Heating a stressed bond and changing the field across it are separate experiments. At fixed field, the slope of the logarithm of bond life against $1/k_BT$ gives the barrier $B$. At fixed temperature, the fall of that logarithm per unit field gives the activation length $\ell$, the distance from the well bottom to the barrier top, once the pull per unit field is known. We calculated the classical motion of a model bond with just enough energy to reach the top, where both quantities appear on one curve.

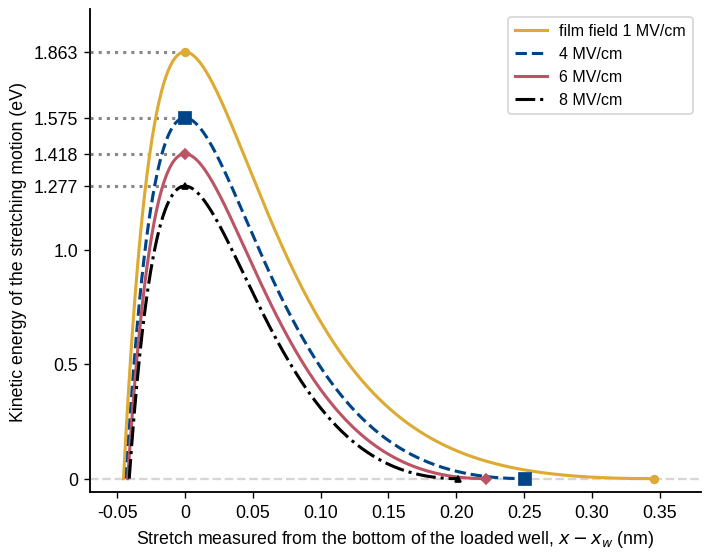

**Figure 1.** Kinetic energy of a Morse bond (depth 2 eV, inverse range 15 nm⁻¹; rough values for a weakened Si–O bond) under constant tension at four film fields. The total energy equals that of the barrier top. Upper markers: well bottom, height $B$. Lower markers: barrier top, distance $\ell$.

The heights predict the distances. Each MV/cm adds 0.333 eV/nm to the pull, so the tension rises by 1.333 eV/nm from the blue curve to the black one. Dividing the drop between their peaks by this rise gives 0.224 nm. The salmon curve, midway in field, meets the zero line at this distance within the width of its diamond. The reason is mechanical: a small extra pull $\delta F$ lowers the top relative to the well by $\ell\,\delta F$, while the slight shifts of both points cost nothing to first order, since the net force vanishes there. This holds for any bond shape under a constant pull, so the agreement does not single out the Morse form.

The lower markers also rank the field sensitivities. With the small change of the rate prefactor neglected, the logarithm of life falls with field in proportion to $\ell$. The yellow and black end points therefore imply a fall about 1.7 times steeper at 1 than at 8 MV/cm, provided that the bond's charges stay fixed as it opens.